Dear colleague,

The time lag of your nitride on pad oxide is a sum over everything the stack can store. Each bit of storage is weighted by the resistance before it times the resistance after it, and the sum is divided by the total resistance. Turning the stack over exchanges "before" and "after", so the lag stays the same. Two storage sites are enough to show this in closed form, and I solve them first.

**Premises and conventions**

Let $x$ run from the source face, $x=0$, to the sink face, $x=d$. I measure the activity $a$ of gallium relative to the source, so $a=1$ at $x=0$. The silicon is taken as a perfect sink, $a=0$ at $x=d$. The barrier starts empty. The local concentration is $c=S(x)\,a$, which makes $S$ the concentration held in equilibrium with the source. The flux towards the sink is $-D(x)S(x)\,\partial a/\partial x$. Both $S$ and $D$ are positive, bounded away from zero and infinity, and independent of time and activity. At the nitride/oxide interface $a$ and the flux are continuous. The resistance between two planes is

$$R(a,b)=\int_a^b\frac{dx}{D(x)S(x)},\qquad R\equiv R(0,d).$$

Let $Q(t)$ be the amount per area released into the sink. At long times it approaches the line $J(t-\theta)$, where $J$ is the steady flux. The intercept $\theta$ is the lag.

Your layers are 50 nm of nitride and 20 nm of oxide. For the rest I use assumed parameters:

| Layer | $S$ (cm$^{-3}$), assumed | $D$ (cm$^2$/s), assumed |
|---|---|---|
| nitride | 10¹⁹ | 10⁻¹⁵ |
| oxide | 2 × 10¹⁹ | 2 × 10⁻¹⁵ |

All times and amounts below therefore belong to this model, not to measured gallium.

**Two sites**

A uniform layer of thickness $\ell$ has resistance $r=\ell/(DS)$ and storage $C=S\ell$ per area. I put all the storage of each layer at its mid-plane and leave the resistance where it is. The chain is then source, $r_1$, nitride site, $r_2$, oxide site, $r_3$, sink, with

$$r_1=\frac{r_N}{2},\qquad r_2=\frac{r_N+r_O}{2},\qquad r_3=\frac{r_O}{2},\qquad R=r_1+r_2+r_3=r_N+r_O.$$

Conservation at the two sites gives

$$C_N\dot a_N=\frac{1-a_N}{r_1}-\frac{a_N-a_O}{r_2},\qquad C_O\dot a_O=\frac{a_N-a_O}{r_2}-\frac{a_O}{r_3}.$$

The released flux is $j=a_O/r_3$. Eliminating $a_N$ leaves

$$\ddot j+T\dot j+\Delta\, j=\Delta\, J,\qquad J=\frac1R,$$

$$T=\frac{1}{C_N}\left(\frac1{r_1}+\frac1{r_2}\right)+\frac{1}{C_O}\left(\frac1{r_2}+\frac1{r_3}\right),\qquad \Delta=\frac{R}{r_1r_2r_3\,C_NC_O}.$$

The two decay rates $k_1<k_2$ satisfy $k_1+k_2=T$ and $k_1k_2=\Delta$:

$$k_{1,2}=\frac{T\mp\sqrt{T^2-4\Delta}}{2}.$$

They are real and distinct, because

$$T^2-4\Delta=\left[\frac{1}{C_N}\left(\frac1{r_1}+\frac1{r_2}\right)-\frac{1}{C_O}\left(\frac1{r_2}+\frac1{r_3}\right)\right]^2+\frac{4}{r_2^2C_NC_O}>0.$$

Both sites start empty, so $j(0)=0$ and $\dot j(0)=0$. The solution is

$$j(t)=J\left[1-\frac{k_2e^{-k_1t}-k_1e^{-k_2t}}{k_2-k_1}\right].$$

Integrating from zero,

$$Q(t)=J\,[\,t-\theta_2+\varepsilon(t)\,],\qquad \varepsilon(t)=\frac{(k_2/k_1)\,e^{-k_1t}-(k_1/k_2)\,e^{-k_2t}}{k_2-k_1}.$$

Since $\varepsilon(t)\to0$, the lag is the sum of the two decay times:

$$\theta_2=\frac1{k_1}+\frac1{k_2}=\frac{T}{\Delta}=\frac{C_N\,r_1(r_2+r_3)+C_O\,(r_1+r_2)\,r_3}{R}.$$

This is the announced form: storage, times resistance before, times resistance after, over the total.

**Turning the two-site stack over**

Reversal exchanges $r_1$ with $r_3$ and $C_N$ with $C_O$ in the chain. $T$, $\Delta$ and $J$ do not change. Hence the complete release curve $j(t)$ of the two-site model is unchanged, not just its intercept.

The amount held inside at steady state does change. With the nitride towards the source, the site activities are $(r_2+r_3)/R$ and $r_3/R$, so

$$M=\frac{C_N(r_2+r_3)+C_O\,r_3}{R}.$$

With the oxide towards the source,

$$M'=\frac{C_O(r_1+r_2)+C_N\,r_1}{R}.$$

The numbers are:

| Quantity | Nitride towards source | Oxide towards source |
|---|---|---|
| steady flux $J$ (cm$^{-2}$ s$^{-1}$) | 1.82 × 10⁹ | 1.82 × 10⁹ |
| lag $\theta_2$ (s) | 7773 | 7773 |
| stored amount (cm$^{-2}$) | 2.91 × 10¹³ | 6.09 × 10¹³ |

The decay times are $1/k_1=$ 6862 s and $1/k_2=$ 910.8 s, and their sum is the lag in the table.

The same solution tells you what a finite run does to the reading. If $J$ is known and you evaluate $t-Q/J$ at time $t$, you obtain $\theta_2-\varepsilon(t)$. This lies below $\theta_2$, because $k_2>k_1$ makes $\varepsilon$ positive. For a run of 30000 s the model shortfall is 99.9 s.

The released amount $Q(t)$ of the two-site model is plotted against time, together with its long-time line, for 50 nm of nitride and 20 nm of oxide with the assumed $S$ and $D$ of the table. The release starts flat and approaches the line from above, and the line crosses zero at the lag $\theta_2=$ 7773 s. Both orientations of the stack give this same curve.

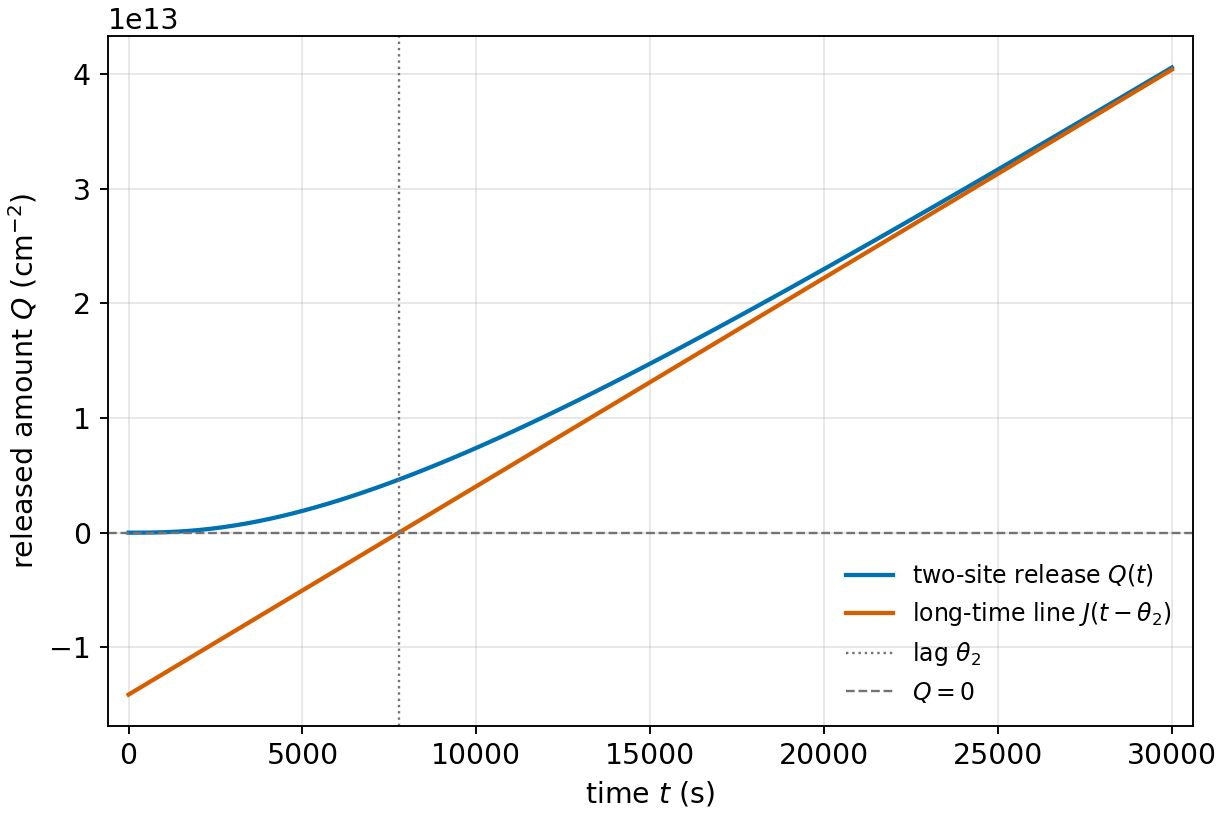

**The general statement**

Now let storage and resistance be spread through the barrier in any way the premises allow. The activity obeys

$$S\,\frac{\partial a}{\partial t}=\frac{\partial}{\partial x}\left(DS\,\frac{\partial a}{\partial x}\right).$$

Its steady solution is $a_s(x)=R(x,d)/R$, with flux $J=1/R$. Take the weight $w(x)=R(0,x)/R$, which rises from 0 at the source to 1 at the sink and has slope $w'=1/(R\,DS)$. Multiply the equation by $w$ and integrate by parts:

$$\frac{d}{dt}\int_0^d wSa\,dx=\left[w\,DS\,\frac{\partial a}{\partial x}\right]_0^d-\frac1R\int_0^d\frac{\partial a}{\partial x}\,dx=-j(t)+\frac1R.$$

Integrating over time from the empty state gives

$$Q(t)=Jt-\int_0^d w(x)S(x)a(x,t)\,dx.$$

At long times $a$ tends to $a_s$, and the intercept follows:

$$\boxed{\;\theta=\frac{1}{R(0,d)}\int_0^d S(x)\,R(0,x)\,R(x,d)\,dx\;}$$

Replacing $x$ by $d-x$ in both profiles exchanges the two resistances under the integral, so reversal leaves $\theta$ unchanged.

For a chain of sites the argument is the same with sums. Multiply each site equation by $w_i=R(0,i)/R$ and add. Across a link of resistance $r$ the weight rises by $r/R$, and the link flux times $r$ is the activity drop. The links therefore contribute a total of $1/R$, the release contributes $-j$, and

$$\theta=\frac1R\sum_i C_i\,R(0,i)\,R(i,d).$$

With two sites this is $\theta_2$, term by term. The two-site result is thus the general statement for storage concentrated in two planes.

**Two uniform layers with spread storage**

Your model stack stores gallium throughout each layer. In the nitride, at a fraction $u$ of its thickness, the resistance before is $r_Nu$ and the resistance after is $r_N(1-u)+r_O$. The oxide is treated likewise. The boxed integral becomes

$$\theta=\frac{1}{R}\left[C_N\left(\frac{r_N^2}{6}+\frac{r_Nr_O}{2}\right)+C_O\left(\frac{r_O^2}{6}+\frac{r_Nr_O}{2}\right)\right].$$

The value is 5864 s. The two-site lag is larger by

$$\theta_2-\theta=\frac{C_Nr_N^2+C_Or_O^2}{12R},$$

which is 1909 s here. The reason is the shape of the weight. Within a layer the product $R(0,x)R(x,d)$ is a downward-curved parabola, so its mid-plane value exceeds its average. The stored amount involves the linear function $R(x,d)$ instead. Its mid-plane value equals its average, so the stored amounts in the table also hold for the spread layers.

A parabola is integrated exactly by Simpson's rule, and this tells us how to repair the chain. Leave two thirds of each layer's storage at its mid-plane and move one sixth to each face. Storage on the source face is held at $a=1$ and storage on the sink face at $a=0$, so neither enters the lag. Three active sites remain:

| Site | Storage | Resistance before | Resistance after |
|---|---|---|---|
| nitride mid-plane | $2C_N/3$ | $r_N/2$ | $r_N/2+r_O$ |
| interface | $(C_N+C_O)/6$ | $r_N$ | $r_O$ |
| oxide mid-plane | $2C_O/3$ | $r_N+r_O/2$ | $r_O/2$ |

Their sum is 5864 s, the lag of the two spread layers.

**Layer lags do not add**

A single uniform layer has $\theta=Cr/6=\ell^2/(6D)$. Writing $\theta_N$ and $\theta_O$ for the two layers measured alone, the stack formula rearranges to

$$\theta=\frac{r_N\theta_N+r_O\theta_O}{R}+\frac{r_Nr_O\,(C_N+C_O)}{2R}.$$

The first term is a resistance-weighted average and gives 3818 s. The second exists because each layer's storage must be filled or drained through the other layer. It gives 2045 s. Neither term depends on which layer faces the source.

**A graded oxynitride**

The boxed formula needs no sharp interface. Suppose the composition is graded so that $DS=P$ is constant while $S$ varies linearly from $S(0)$ to $S(d)$. Then $R(0,x)=x/P$ and $R(x,d)=(d-x)/P$, and

$$\theta=\frac{1}{Pd}\int_0^d S(x)\,x(d-x)\,dx=\frac{d^2\,[S(0)+S(d)]}{12P}.$$

The two end values enter only through their sum, so the direction of the grading cannot be read from the lag.

For your experiment this means that, under the premises above, a pair of lag measurements on the stack and its reverse does not tell you which layer holds more gallium. The steady stored amount, measured in both orientations, compares the layers' ratios of storage to resistance. For spread layers too,

$$M'-M=\frac{C_O\,r_N-C_N\,r_O}{R},$$

and its sign shows which of $C_O/r_O$ and $C_N/r_N$ is larger. In the model the difference is 3.18 × 10¹³ cm$^{-2}$, positive, so the oxide has the larger ratio of storage to resistance.